Parabolic-cylinder connection at a barrier top

1. Conventions and result

A particle of mass m and energy E moves in a smooth potential V(x), a well with a barrier of height V_b on its right. The time factor is exp(−iEt/ħ), and k(x) = √(2m(E − V))/ħ. The WKB waves k^(−1/2) exp(±i∫k dx) diverge at turning points, where k = 0. Two turning points merge as E reaches V_b, so they have to be crossed together.

Let a be the left turning point of the well, and b₁, b₂ those of the barrier. Define

σ = ∫ k dx from a to b₁ (the well action over ħ),
θ = ∫ |k| dx from b₁ to b₂, and ε = −θ/π.

Above the top the barrier's turning points are complex conjugates, and θ is continued analytically to negative values. As limits of real phase integrals, b₁ and b₂ then both mean the real point from which ∫k dx to either complex turning point is purely imaginary. For a symmetric barrier this is the top.

Let s be the phase ∫k dx counted outward, from b₁ on the left and from b₂ on the right. A wave incident from the left is

ψ = k^(−1/2) [e^(−is) + ρ e^(is)] on the left,
ψ = k^(−1/2) τ e^(is) on the right.   (1)

We shall derive twice that

τ = √T e^(−iφ), ρ = −i√(1 − T) e^(−iφ),   (2)

T = 1/(1 + e^(2θ)), φ = ε − ε ln|ε| + arg Γ(1/2 + iε),   (3)

where the argument of the gamma function is continuous and vanishes at ε = 0. With Φ = σ − φ/2, the quasi-bound levels E_v (v = 0, 1, 2, …) and their full widths γ_v obey

Φ(E_v) = (v + 1/2)π,   (4)

γ_v = (ħω_eff/2π) ln(1 + e^(−2θ)), with ħω_eff = π/(dΦ/dE).   (5)

2. Ingredients common to both routes

At a, the Airy connection formula gives ψ ∝ k^(−1/2) cos(σ − s − π/4) in the well. Reflection there multiplies a wave by −i.

For the parabola V = V_b − mω_b²x²/2, the variable z = x√(2mω_b/ħ) turns the Schrödinger equation into the Weber equation

d²u/dz² + (z²/4 + ε)u = 0,   (6)

with ε = (E − V_b)/ħω_b. This agrees with ε = −θ/π, because the integral of √(−ε − z²/4) between z = ±2√(−ε) is −πε. For either sign of ε the outward phase is

s = (|z|/4)√(z² + 4ε) + ε ln[(|z| + √(z² + 4ε))/(2√|ε|)].   (7)

At large |z| this tends to z²/4 + ε ln|z| + c, where c = (ε − ε ln|ε|)/2. The WKB waves thus become, up to a common constant, e^(±ic) f±, with

f± = |z|^(−1/2) exp[±i(z²/4 + ε ln|z|)].

On both sides f₊ leaves the barrier and f₋ approaches it. If a solution behaves as f₋ + ρ₀f₊ on the left and τ₀f₊ on the right, comparison with (1) gives

ρ = ρ₀ e^(−2ic), τ = τ₀ e^(−2ic).   (8)

3. Route A: mapping onto the Weber equation, and complex energies

Step 1. For a general barrier define z(x) by (z²/4 + ε)z′² = k², where a prime means d/dx, and put ψ = z′^(−1/2) u(z). The Schrödinger equation ψ″ + k²ψ = 0 becomes

d²u/dz² + (z²/4 + ε + δ)u = 0, with δ = z′^(−3/2) (z′^(−1/2))″.

For z′ to stay finite and nonzero, the barrier's turning points must map onto the zeros of z²/4 + ε. Equating the integrals between them fixes ε = −θ/π. We drop δ and obtain (6). The map preserves the phase integral, so (7) and (8) still apply.

Step 2. Equation (6) is solved by the parabolic cylinder function u = D_ν(w), with ν = −1/2 + iε and w = z e^(−iπ/4). Its standard large-|w| forms are

D_ν ≈ w^ν e^(−w²/4) for |arg w| < 3π/4,

D_ν ≈ w^ν e^(−w²/4) − [√(2π)/Γ(−ν)] e^(iπν) w^(−ν−1) e^(w²/4) for π/4 < arg w < 5π/4.

On the right arg w = −π/4, and on the left arg w = 3π/4. Hence

u → e^(−iπν/4) f₊ on the right,
u → [√(2π)/Γ(−ν)] e^(iπ(ν+1)/4) f₋ + e^(3iπν/4) f₊ on the left.

Nothing arrives from the right, as (1) requires. Dividing by the coefficient of f₋ gives

τ₀ = Γ(1/2 − iε) e^(πε/2)/√(2π), ρ₀ = −i e^(−πε) τ₀.   (9)

Step 3. The identity |Γ(1/2 + iε)|² = π/cosh(πε) gives |τ₀|² = 1/(1 + e^(−2πε)) = T and |ρ₀|² = 1 − T. By (8), the phase of τ is −arg Γ(1/2 + iε) − 2c = −φ. This proves (2) and (3).

Step 4. A decaying state has the form (1) and must also match the Airy cosine in the well. Splitting the cosine into exponentials requires

ρ = i e^(−2iσ).   (10)

Insert (2) and write L = −ln(1 − T) = ln(1 + e^(−2θ)). Then exp(2iΦ − L/2) = −1, or

Φ + iL/4 = (v + 1/2)π.   (11)

Put E = E_v − iγ_v/2, expand Φ to first order and hold L at its value at E_v. The real part of (11) is (4). The imaginary part is γ_v = L/(2 dΦ/dE), which is (5).

4. Route B: factorising the Hamiltonian, and counting round trips

Step 1. Take the parabolic barrier and let p = −i d/dz. Equation (6) reads (p² − z²/4)u = εu. This operator is the symmetrised product of p + z/2 and p − z/2, so it is of first order in a basis that diagonalises one factor. The eigenfunction of p − z/2 with eigenvalue q is

K(z, q) = exp[i(z²/4 + zq + q²/2)],

and differentiation gives (p² − z²/4)K = −i(q ∂K/∂q + K/2).

Step 2. A particle arriving from the left has p > 0 and z < 0, hence q > 0. We therefore superpose the functions K with a weight g(q) on positive q. Integration by parts turns (6) into

i(q dg/dq + g/2) = εg, so g = q^(−1/2−iε).

The boundary terms vanish: qg → 0 at the origin, and K decays at infinity once the path is tilted into the upper half plane. With a convenient normalisation,

u(z) = [e^(−iπ/4)/√(2π)] ∫ K(z, q) q^(−1/2−iε) dq, from 0 to ∞.

Step 3. At large |z| two regions contribute. The phase of K is stationary at q = −z, which lies in the range when z is negative. The Gaussian integral there supplies √(2π) e^(iπ/4), leaving f₋: an incident wave of unit amplitude on the left.

The other region is the endpoint, where q is of order 1/|z| and the term q²/2 tends to zero. Euler's integral gives

∫ q^(−1/2−iε) e^(izq) dq = Γ(1/2 − iε) |z|^(−1/2+iε) exp[±(iπ/4 + πε/2)],

with the upper sign for z > 0. Multiplied by e^(iz²/4) and the normalisation, this is τ₀f₊ on the right and ρ₀f₊ on the left, with

τ₀ = Γ(1/2 − iε) e^(πε/2)/√(2π), ρ₀ = −iΓ(1/2 − iε) e^(−πε/2)/√(2π),

in agreement with (9). The ratio |τ₀/ρ₀|² = e^(2πε) and conservation of current fix T. Equation (8) then supplies the phase −φ, and (2) and (3) follow.

Step 4. Keep the energy real. A round trip in the well consists of two crossings, a reflection at the barrier and a reflection at a. It multiplies the amplitude by

G = e^(2iσ) ρ (−i) = −√(1 − T) e^(2iΦ).

The partial waves 1 + G + G² + … add in phase when G is positive, which is condition (4).

For a signal with a narrow spectrum around E_v, the energy dependence of the phase 2Φ acts as a group delay t_c = 2ħ dΦ/dE = 2π/ω_eff per trip. After n trips the stored probability has fallen by (1 − T)^n. Equating this to exp(−γ_v n t_c/ħ) gives γ_v = −(ħ/t_c) ln(1 − T), which is (5).

5. What each route assumes

Both routes assume coherent motion in one coordinate with constant mass. The point a is an isolated linear turning point, and |dk/dx| ≪ k² holds in a stretch between it and the barrier region. For the widths, nothing returns from beyond the barrier.

Route A assumes that V is analytic around a quadratic maximum, with no third turning point in the mapped region, and that δ can be dropped. For a parabola z is linear in x and δ vanishes. The route takes the asymptotic forms of D_ν as known. Holding L fixed in its last step requires

(dL/dE)/(4 dΦ/dE) = (T ħω_eff/2) dε/dE ≪ 1,   (12)

and dΦ/dE must vary little across the width. The complex condition (11) needs neither of these last two premises.

Route B assumes that the barrier is parabolic out to z² ≫ 1 + ε², so it does not establish ε = −θ/π for other shapes. It uses stationary phase and Euler's integral in place of D_ν. Its last step needs no complex energy, but treats T and dΦ/dE as constant across the line.

6. The frequency in the width

Below the top, the classical angular frequency ω_cl of the round trip between a and b₁ obeys dσ/dE = π/ħω_cl. Therefore

π/ħω_eff = π/ħω_cl − (1/2) dφ/dE.

At large negative ε, Stirling's series gives φ ≈ 1/(24ε), so ω_eff approaches ω_cl and

γ_v ≈ (ħω_cl/2π) ln(1 + e^(−2θ)).

Near the top, (7) shows that σ contains the term −(ε/2) ln|ε|. Its slope diverges at ε = 0, so ω_cl falls to zero. The same term occurs in φ/2 and cancels in Φ. Thus ω_eff stays finite at the top, where T = 1/2.

7. Inversion levels of a model molecule

Model the inversion of the process gas NH₃ by V = V_b(x²/d² − 1)², where x is the height of the nitrogen atom above the hydrogen plane. Take the assumed values m = 2.5 amu, V_b = 0.25 eV and d = 0.4 Å. The numbers below belong to this model.

In an even or odd state, waves reach the barrier from both sides with equal or opposite amplitudes. In (10), ρ is then replaced by

ρ ± τ = −i e^(−iφ) exp(±i arctan e^(πε)),

and the levels obey

Φ = (v + 1/2)π ∓ (1/2) arctan e^(πε),   (13)

with the upper sign for even states. The table compares (13) with a numerical diagonalisation of the same Hamiltonian on a grid. Energies are in meV above the well bottom.

State          ε        Eq. (13)    (13) with φ = 0    Grid
v = 1, even    -0.59    190.9       192.2              190.4
v = 1, odd     -0.53    196.8       198.6              196.4
v = 2, even    0.22     273.2       271.2              272.7
v = 2, odd     0.64     316.5       314.9              316.2

The first pair lies below the top and the second above it. The largest deviation of (13) from the grid values is 0.48 meV, and omitting φ raises it to 2.1 meV.

Now replace the right-hand well by an outlet, leaving the left well and the barrier unchanged. Equation (4) puts the v = 1 level at 193.6 meV, where T = 0.028 and ħω_eff = 109 meV, against ħω_cl = 112 meV. Equation (5) gives a width of 0.49 meV. The ratio in (12) is 0.016, so that premise is met. At the top itself, where ω_cl vanishes, ħω_eff is 91.5 meV.

The energy E runs through the barrier top at 250 meV in the figure, which compares ħω_eff with π/(dσ/dE), equal to ħω_cl below the top, for the same m, V_b and d. The two curves nearly agree away from the top. Close to it π/(dσ/dE) drops into a logarithmic cusp, whose tip at zero is too narrow to be drawn, while the phase φ carries ħω_eff smoothly across.

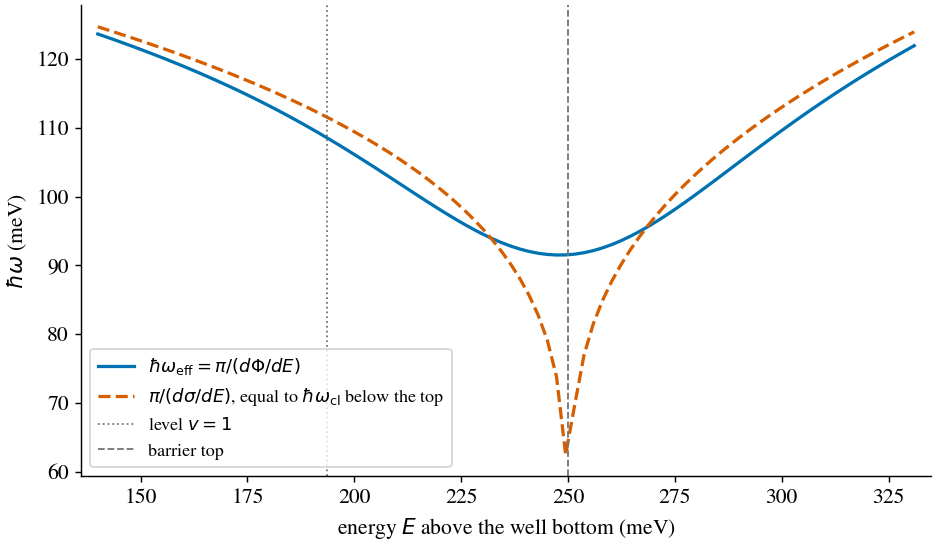

